# Heat flow between two coupled cantilevers: the Itô slip and its repair

Two coupled Si cantilevers whose baths have different temperatures carry a steady heat current from the hot bath to the cold one. **The attempt in Section 2 is wrong.** It evaluates the heat with the Itô product in place of the Stratonovich product, and it concludes that both cantilevers warm their baths without any source of energy. Quantities that come from this slip carry a tilde, and the lines of the attempt are numbered W1 to W4.

## 1. Model and conventions

### Equations of motion

Each cantilever is described by one coordinate, its tip deflection, called $x$ for the first and $y$ for the second. Both have the bending stiffness $k_0$, and a linear spring of stiffness $\kappa$ joins the tips. The potential energy is

$$U=\frac{k_0}{2}(x^2+y^2)+\frac{\kappa}{2}(x-y)^2=\frac{k}{2}(x^2+y^2)+uxy, \tag{1}$$

with $k=k_0+\kappa$ and $u=-\kappa$. Since $k_0$ and $\kappa$ are positive, $|u|<k$ and $U$ has a single minimum at the origin. We write its derivatives as $g_x=kx+uy$ and $g_y=ky+ux$.

We take the motion to be overdamped: the model has no inertia, and each tip feels friction with the same constant coefficient $\zeta$. The first tip is in contact with a bath at temperature $T_x$, the second with a bath at $T_y$. Each bath supplies Gaussian white noise whose strength follows from the fluctuation–dissipation relation at its own temperature:

$$dx=-\frac{g_x}{\zeta}dt+\sqrt{\frac{2k_BT_x}{\zeta}}\,dW_x,\qquad dy=-\frac{g_y}{\zeta}dt+\sqrt{\frac{2k_BT_y}{\zeta}}\,dW_y. \tag{2}$$

The Wiener processes are independent, so $dW_x^2=dW_y^2=dt$ and $dW_x\,dW_y=0$. No external force does work, and the model has no path between the baths other than the spring. Angle brackets denote averages in the stationary state.

With $z=(x,y)^T$, equation (2) reads $dz=-Az\,dt+B\,dW$. The drift matrix $A$ and the diffusion matrix $D=BB^T/2$ are

$$A=\frac1\zeta\begin{pmatrix}k&u\\u&k\end{pmatrix},\qquad D=\frac{k_B}{\zeta}\begin{pmatrix}T_x&0\\0&T_y\end{pmatrix}. \tag{3}$$

### Two products, and the sign of the heat

Let $f$ be a function of the state, and let $dx=x(t+dt)-x(t)$. In the limit of short steps, the Itô and Stratonovich products are

$$f\cdot dx=f(t)\,dx,\qquad f\circ dx=\frac{f(t)+f(t+dt)}{2}\,dx. \tag{4}$$

In the Itô product, $f$ is independent of the noise increment that follows it, so $\langle f\cdot dW_x\rangle=0$. The noise amplitudes in (2) are constants, so the equations of motion are the same with either product.

Heat is the work that a bath does on its tip through friction and noise together. It counts as positive when it goes from the bath into the cantilever. Without inertia the forces on a tip balance, so the bath force on the first tip equals $g_x$. The heat $\delta Q_x$ is therefore a product of $g_x$ and $dx$, and the mean power is $P_x=\langle\delta Q_x\rangle/dt$. The same definitions hold for $y$.

### Stationary moments

Itô's lemma applied to $zz^T$ gives the stationary condition for the covariance matrix $\Sigma=\langle zz^T\rangle$:

$$A\Sigma+\Sigma A^T=2D. \tag{5}$$

Its three independent components are

$$\begin{aligned}k\Sigma_{xx}+u\Sigma_{xy}&=k_BT_x,\\ k\Sigma_{yy}+u\Sigma_{xy}&=k_BT_y,\\ 2k\Sigma_{xy}+u(\Sigma_{xx}+\Sigma_{yy})&=0.\end{aligned} \tag{6}$$

Subtracting the first two equations, and combining their sum with the third, gives

$$\Sigma_{xx}-\Sigma_{yy}=\frac{k_B(T_x-T_y)}{k},\quad \Sigma_{xx}+\Sigma_{yy}=\frac{k\,k_B(T_x+T_y)}{k^2-u^2},\quad \Sigma_{xy}=-\frac{u\,k_B(T_x+T_y)}{2(k^2-u^2)}. \tag{7}$$

The mean square force can be grouped as $\langle g_x^2\rangle=k(k\Sigma_{xx}+u\Sigma_{xy})+u(k\Sigma_{xy}+u\Sigma_{yy})$. By (6), the first bracket is $k_BT_x$ and the second is $-u(\Sigma_{xx}-\Sigma_{yy})/2$. Hence

$$\langle g_x^2\rangle=k\,k_BT_x-\frac{u^2k_B(T_x-T_y)}{2k}, \tag{8}$$

and $\langle g_y^2\rangle$ follows by exchanging the temperatures.

## 2. The attempt (wrong)

**Step 1.** The bath pushes with the force $g_x$ while the tip moves by $dx$. Take the force at the start of the step and write

$$\delta\tilde Q_x=g_x\cdot dx. \tag{W1}$$

**Step 2.** Insert the equation of motion (2):

$$\delta\tilde Q_x=-\frac{g_x^2}{\zeta}dt+\sqrt{\frac{2k_BT_x}{\zeta}}\;g_x\cdot dW_x. \tag{W2}$$

**Step 3.** Take the average. The noise increment is independent of $g_x$, so the second term drops out:

$$\tilde P_x=-\frac{\langle g_x^2\rangle}{\zeta}. \tag{W3}$$

**Step 4.** Insert (8) and repeat the steps for the second tip. The **wrong answer** is

$$\begin{aligned}\tilde P_x&=-\frac{k\,k_BT_x}{\zeta}+\frac{u^2k_B(T_x-T_y)}{2\zeta k},\\ \tilde P_y&=-\frac{k\,k_BT_y}{\zeta}-\frac{u^2k_B(T_x-T_y)}{2\zeta k}.\end{aligned} \tag{W4}$$

Both expressions have the dimension of a power, and they turn into each other when the cantilevers are exchanged. Neither dimensions nor symmetry exposes the slip.

## 3. The symptom

**Heat flows in equilibrium.** Set $T_x=T_y=T$. The cantilevers and baths are then in thermal equilibrium, where each mean heat flow has to vanish. The attempt gives

$$\tilde P_x=\tilde P_y=-\frac{k\,k_BT}{\zeta}.$$

Each cantilever would deliver energy to its bath at a constant rate. The rate survives at $\kappa=0$, where a single cantilever sits in a single bath.

**The energy balance fails.** No external work is done and $\langle U\rangle$ is constant, so the first law requires $P_x+P_y=0$ at any pair of temperatures. The attempt gives

$$\tilde P_x+\tilde P_y=-\frac{k\,k_B(T_x+T_y)}{\zeta}.$$

Adding the first two equations of (6) shows that the stored energy is $\langle U\rangle=k_B(T_x+T_y)/2$. The claimed loss would use it up in the time $\zeta/(2k)$, although the state is stationary.

**Taking the difference does not repair it.** Suppose we define the current from the first bath to the second as half the difference of the two powers. Then

$$\frac{\tilde P_x-\tilde P_y}{2}=-\frac{(k^2-u^2)\,k_B(T_x-T_y)}{2\zeta k}.$$

This vanishes at equal temperatures. But $k^2>u^2$, so it is negative for $T_x>T_y$: heat would pass from the cold bath to the hot one without work, against the second law.

## 4. The faulty line

The faulty line is **(W1)**. Lines (W2) to (W4) evaluate the mean of $g_x\cdot dx$ correctly, but that quantity is not the heat.

The first law decides which product is needed. Consider a step of any length with displacements $\Delta x$ and $\Delta y$, and let a bar denote the mean of the values at its two ends. Multiplying out gives $\Delta(x^2)=2\bar x\,\Delta x$ and $\Delta(xy)=\bar x\,\Delta y+\bar y\,\Delta x$. For the potential (1) it follows that

$$\Delta U=\bar g_x\,\Delta x+\bar g_y\,\Delta y. \tag{9}$$

The Stratonovich heats $\delta Q_x=g_x\circ dx$ and $\delta Q_y=g_y\circ dy$ therefore add up to $dU$ along each trajectory.

By (4), the two products differ by half the change of the force times the displacement:

$$g_x\circ dx-g_x\cdot dx=\tfrac12\,dg_x\,dx=\tfrac12\left(k\,dx^2+u\,dx\,dy\right).$$

The noise in (2) makes $dx$ of order $\sqrt{dt}$. To first order in $dt$ we have $dx^2=(2k_BT_x/\zeta)\,dt$ and $dx\,dy=0$, so

$$g_x\circ dx=g_x\cdot dx+\frac{k\,k_BT_x}{\zeta}\,dt. \tag{10}$$

The last term is what (W1) loses. A kick from the bath displaces the tip and changes the restoring force during the same step, and the start-of-step value misses this correlation. The lost term is of first order in $dt$, like the mean of the term that was kept. Shortening the time step therefore does not remove the error in the power.

No other evaluation point within the step restores the balance. Using the force $g_x+\lambda\,dg_x$, with a constant $0\le\lambda\le1$, adds $2\lambda k\,k_BT_x/\zeta$ to $\tilde P_x$, and likewise for $y$. The two powers then add up to $(2\lambda-1)\,k\,k_B(T_x+T_y)/\zeta$, which vanishes at $\lambda=1/2$ and at no other value.

## 5. The mended derivation

### Heat current

Replace (W1) by $\delta Q_x=g_x\circ dx$, convert it with (10), and then average as before:

$$P_x=-\frac{\langle g_x^2\rangle}{\zeta}+\frac{k\,k_BT_x}{\zeta}.$$

The restored term cancels the first term of (8), which leaves

$$\boxed{P_x=-P_y=\frac{u^2k_B(T_x-T_y)}{2\zeta k}.} \tag{11}$$

All three symptoms are gone. The current vanishes at equal temperatures, the two powers add up to zero, and heat goes from hot to cold for either sign of $u$.

The entropy of the cantilevers is constant in the stationary state, so the entropy production is the rate at which the baths gain entropy:

$$\sigma=-\frac{P_x}{T_x}-\frac{P_y}{T_y}=\frac{u^2k_B(T_x-T_y)^2}{2\zeta k\,T_xT_y}\ge0. \tag{12}$$

The attempt gives $\tilde\sigma=\sigma+2k\,k_B/\zeta$. This is positive too, so a check on the sign of the total entropy production does not catch the slip.

### Broken detailed balance

Consider any linear system $dz=-Az\,dt+B\,dW$ with constant coefficients. Let the eigenvalues of $A$ have positive real parts, let $D$ be positive definite, and let all variables be even under time reversal, as deflections are. The Fokker–Planck equation is $\partial_tp=-\nabla\cdot J$, with the probability current $J=-Az\,p-D\nabla p$. For even variables, detailed balance is equivalent to $J=0$ in the stationary state.

The stationary density is a Gaussian whose covariance obeys (5), so $\nabla p=-\Sigma^{-1}z\,p$ and

$$J=\Omega\,\Sigma^{-1}z\,p,\qquad \Omega=D-A\Sigma. \tag{13}$$

Equation (5) says that $\Omega+\Omega^T=0$, so $\Omega$ is antisymmetric. Using (5) once more gives

$$A\Omega+\Omega A^T=AD+DA^T-A(A\Sigma+\Sigma A^T)=DA^T-AD. \tag{14}$$

If $\Omega=0$, the right side vanishes. Conversely, the linear map $\Omega\mapsto A\Omega+\Omega A^T$ is invertible, because its eigenvalues are sums of two eigenvalues of $A$ and have positive real parts. A vanishing right side thus forces $\Omega=0$. The system is reversible if and only if

$$\boxed{AD=DA^T.} \tag{15}$$

For two variables, an antisymmetric matrix has one independent entry, and $A\Omega+\Omega A^T=(\operatorname{tr}A)\,\Omega$. We now allow unequal stiffnesses and frictions, with $U=(k_xx^2+k_yy^2)/2+uxy$ and $u^2<k_xk_y$:

$$A=\begin{pmatrix}k_x/\zeta_x&u/\zeta_x\\u/\zeta_y&k_y/\zeta_y\end{pmatrix},\qquad D=k_B\begin{pmatrix}T_x/\zeta_x&0\\0&T_y/\zeta_y\end{pmatrix}.$$

The $xy$ entry of $DA^T-AD$ is $u\,k_B(T_x-T_y)/(\zeta_x\zeta_y)$. Dividing by the trace of $A$ gives

$$\Omega_{xy}=\frac{u\,k_B(T_x-T_y)}{k_x\zeta_y+k_y\zeta_x}. \tag{16}$$

Detailed balance is broken when the tips are coupled and the temperatures differ, and it holds when either condition is absent.

### Gyration and heat from the same matrix

The equation of motion gives $\langle z_j\cdot dz_i\rangle=-(A\Sigma)_{ij}\,dt$. The Stratonovich product adds $\langle dz_i\,dz_j\rangle/2=D_{ij}\,dt$, so

$$\langle z_j\circ dz_i\rangle=\Omega_{ij}\,dt. \tag{17}$$

Define the gyration $\Gamma=\langle x\circ dy-y\circ dx\rangle/dt$. It is twice the mean rate at which the vector $(x,y)$ sweeps out area, and it is positive for counterclockwise motion when the $x$ axis points right and the $y$ axis up. By (17), $\Gamma=-2\Omega_{xy}$. For identical cantilevers this is

$$\boxed{\Gamma=\langle x\dot y-y\dot x\rangle=\frac{u\,k_B(T_y-T_x)}{\zeta k}.} \tag{18}$$

The pair is thus a Brownian gyrator: its state circulates around the minimum of $U$, although the mechanical force is conservative. The Itô product gives the same $\Gamma$, because the corrections $D_{yx}$ and $D_{xy}$ cancel in the difference. A correct gyration is therefore no evidence that the heat was evaluated correctly.

The heat follows from (17) as well. With $g_x=k_xx+uy$ and $\Omega_{xx}=0$,

$$P_x=k_x\Omega_{xx}+u\,\Omega_{xy}=\frac{u^2k_B(T_x-T_y)}{k_x\zeta_y+k_y\zeta_x}=-\frac{u}{2}\,\Gamma. \tag{19}$$

For identical cantilevers this reproduces (11) without the use of (8). It also places the whole error in one term. The product $k_xx\circ dx$ is the differential of $k_xx^2/2$ and has zero stationary mean, whereas $k_xx\cdot dx$ has the mean $-k_xD_{xx}\,dt$.

### The same result for two RC cells

Let node $i=1,2$ be connected to ground by a capacitor $C_i$ and, in parallel, a resistor $R_i$ at temperature $T_i$. A capacitor $C$ joins the nodes. The node charges are $q_1=(C_1+C)V_1-CV_2$ and $q_2=(C_2+C)V_2-CV_1$, and they are even under time reversal. Solving for the voltages gives

$$V_1=\frac{(C_2+C)q_1+Cq_2}{X},\qquad V_2=\frac{Cq_1+(C_1+C)q_2}{X},$$

with $X=C_1C_2+C(C_1+C_2)$. These voltages are the derivatives of the electrostatic energy with respect to the charges. Kirchhoff's current law with Johnson–Nyquist noise reads

$$dq_i=-\frac{V_i}{R_i}\,dt+\sqrt{\frac{2k_BT_i}{R_i}}\,dW_i.$$

This is the system of (16) with $k_x=(C_2+C)/X$, $k_y=(C_1+C)/X$, $u=C/X$, $\zeta_x=R_1$ and $\zeta_y=R_2$. The denominator in (19) becomes $Y/X$, where $Y=R_1(C_1+C)+R_2(C_2+C)$. The power that passes from bath 2 to bath 1 is

$$P_2=-P_1=\frac{C^2k_B(T_2-T_1)}{XY}. \tag{20}$$

## 6. Size of the error for two Si cantilevers

We treat each cantilever as a slender Euler–Bernoulli beam of length $\ell$, width $b$ and thickness $h$, clamped at one end, with its axis along [100]. The Young modulus of a cubic crystal for uniaxial stress along this axis, and the stiffness for a force at the tip, are

$$E=\frac{(c_{11}-c_{12})(c_{11}+2c_{12})}{c_{11}+c_{12}},\qquad k_0=\frac{Ebh^3}{4\ell^3}.$$

We use the compiled elastic constants of Si, $c_{11}$ = 165.64 GPa and $c_{12}$ = 63.94 GPa (Oses 2018, temperature not stated), and take them to hold for both beams. They give $E$ = 130 GPa.

The remaining parameters are assumed, so the results below belong to the model. The assumed dimensions are $\ell$ = 200 µm, $b$ = 1 µm and $h$ = 100 nm. The assumed friction coefficient is $\zeta$ = 3.0 × 10⁻⁹ kg/s, and the assumed coupling is $\kappa$ = 1.0 × 10⁻⁶ N/m. Then $k_0$ = 4.06 × 10⁻⁶ N/m and $k$ = 5.06 × 10⁻⁶ N/m.

With the baths at $T_x$ = 350 K and $T_y$ = 300 K, the two calculations compare as follows.

| Quantity | Itô attempt (wrong) | Stratonovich (correct) |
|---|---|---|
| Power from the hot bath (W) | −8.13 × 10⁻¹⁸ | 2.27 × 10⁻²⁰ |
| Power from the cold bath (W) | −7.01 × 10⁻¹⁸ | −2.27 × 10⁻²⁰ |
| Sum of the powers (W) | −1.51 × 10⁻¹⁷ | 0 |
| Half their difference (W) | −5.60 × 10⁻¹⁹ | 2.27 × 10⁻²⁰ |
| Entropy production over $k_B$ (1/s) | 3380 | 0.784 |
| Gyration (nm²/s) | 4.54 × 10⁴ | 4.54 × 10⁴ |
| Power from either bath if both are at 300 K (W) | −6.99 × 10⁻¹⁸ | 0 |

The gyration is counterclockwise, since $u<0$ and $T_x>T_y$. The stored energy is 4.49 × 10⁻²¹ J, and the spurious loss in the left column would exhaust it in 0.296 ms.

By (10), the attempt underestimates the power from the hot bath by $k\,k_BT_x/\zeta$, which is 8.16 × 10⁻¹⁸ W. Relative to the true current, the error is

$$\frac{\tilde P_x-P_x}{P_x}=-\frac{2k^2}{u^2}\,\frac{T_x}{T_x-T_y}. \tag{21}$$

For $T_x>T_y>0$ and $0<|u|<k$, its magnitude exceeds 2, so the attempt has the wrong sign throughout this range. For the cantilevers above, the error is 359 times the true current.

Weaker coupling increases the relative error. As $\kappa\to0$ the true current falls as $\kappa^2$, while the lost term tends to the finite value $k_0k_BT_x/\zeta$. With a coupling spring ten times softer, the true current is 2.76 × 10⁻²² W and the error is 2.43 × 10⁴ times as large as that current.

The plot below shows the true current $P_x$ and the lost term $k\,k_BT_x/\zeta$ against the coupling $\kappa$, with $T_x$ = 350 K, $T_y$ = 300 K and with $k_0$ and $\zeta$ as above. For $\kappa\ll k_0$ the lost term levels off while the current falls as $\kappa^2$. For $\kappa\gg k_0$ both grow in proportion to $\kappa$, and by (21) the error approaches $2T_x/(T_x-T_y)$ = 14 times the current from above, so no coupling makes the slip small.

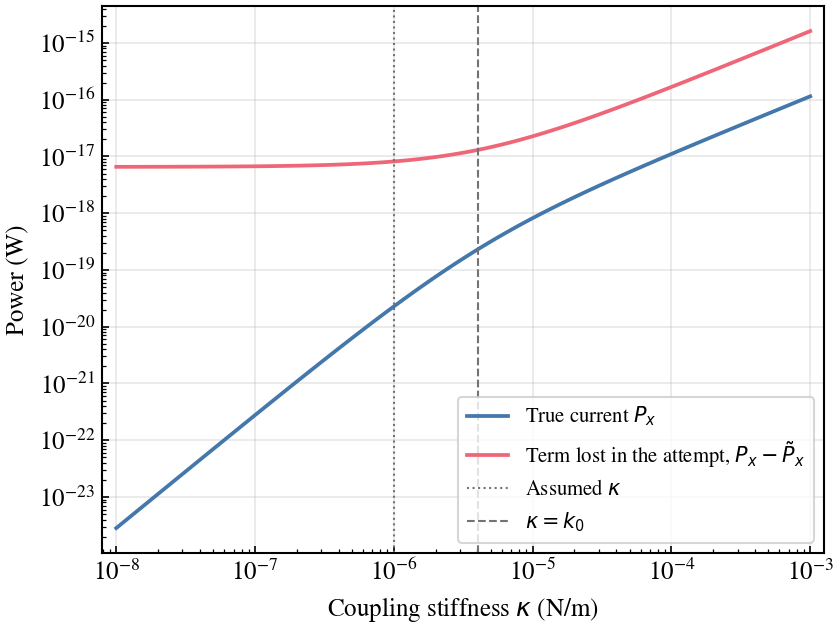

